# Weighing the error from a single sweep

An arch, half a sine wave stretched from $r=0$ to $r=10$ bohr, is the smoothest error in a calculation of the electrostatic potential $V$ of the hydrogen 1s density. The quantity solved for is $U=rV$, on a grid of 100 intervals, with $U=1$ set at the outer end. The iteration starts from a straight line. Each damped Jacobi sweep then moves every point two thirds of the way to the value its neighbours and the local charge demand.

How large is the whole error just before sweep 1000, compared with the change that sweep makes? "Error" here means the distance from the exact solution of the grid equations.

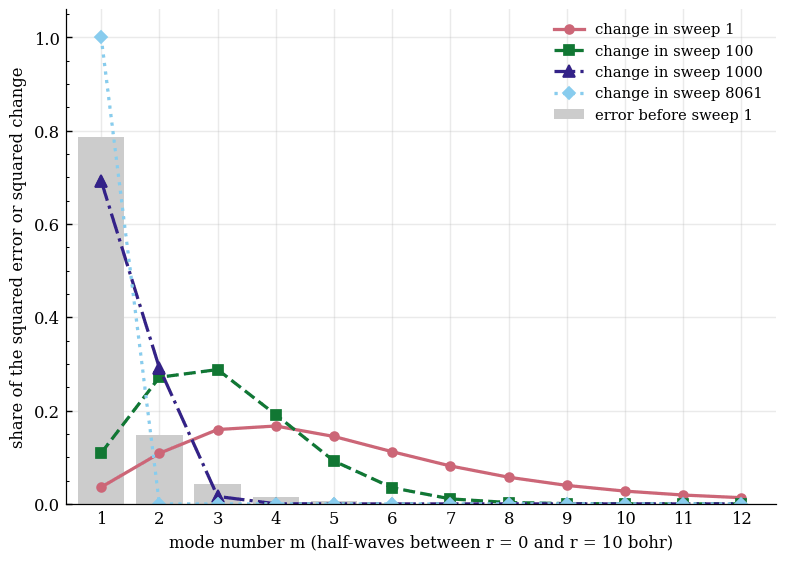

Follow the arch at $m=1$. The grey bar is its share of the squared error at the start; the salmon circle inside the bar is its share of the first squared change. The gap between them comes from curvature. A sweep shifts each point in proportion to how sharply the error bends there, and a sine with $m$ half-waves bends $m^2$ times as strongly as an arch of equal height. One sweep removes from mode $m$ the fraction

$$g_m=\tfrac{4}{3}\sin^2\!\left(\frac{m\pi}{200}\right)\approx m^2 g_1,\qquad \frac{1}{g_1}=3040,$$

where the approximation holds for small $m$.

**From change back to error.** Let $S_m$ be the share of mode $m$ in the squared change. Dividing each mode's change by $g_m$ recovers its error, so

$$\frac{\text{error before the sweep}}{\text{change}}\approx 3040\,\sqrt{S_1+\frac{S_2}{16}+\frac{S_3}{81}+\dots}$$

For sweep 1000, take the dark blue triangles. The first two stand at $S_1=0.69\pm0.01$ and $S_2=0.29\pm0.01$. The third barely clears the axis, and whatever you read there is divided by 81. The sum under the root is

$$0.69+0.018+0.0002\approx0.708,$$

which gives a ratio of $3040\times0.841\approx2560$.

**Reading uncertainty.** Shifting $S_1$ by 0.01 changes the sum by 1.4% and its root by 0.7%. The same shift in $S_2$ matters sixteen times less. The result is therefore

$$\frac{\text{error}}{\text{change}}=2560\pm20.$$

The root-mean-square change in this sweep is $1.226\times10^{-4}$. Multiplying gives an error of $0.314\pm0.002$, nearly a third of the value of $U$ at the outer boundary. Solving the grid equations directly, without sweeps, also gives 0.314.

**What has happened to the arch?** Its share of the change has climbed steeply since sweep 1, yet the arch itself has only shrunk. After 999 sweeps its height is

$$(1-g_1)^{999}\approx0.72$$

of what it was. Its share grew because the more strongly curved modes faded faster. In the squared error before sweep 1000, it holds $0.69/0.708$, or about 97%.

The green squares catch it earlier, at sweep 100. Put the first four into the same formula and the ratio comes out near 1100. Three of the other modes stand above the arch in that curve, but after the division by $m^4$ the arch accounts for more than four fifths of the squared error. The estimate is also more delicate here: misreading the first square by 0.01 shifts the ratio by about 4%.

By sweep 8061, the light blue diamonds leave only one term under the root, and the ratio reaches its full value of 3040. The arch now makes up practically the whole change, at about 7% of its original height.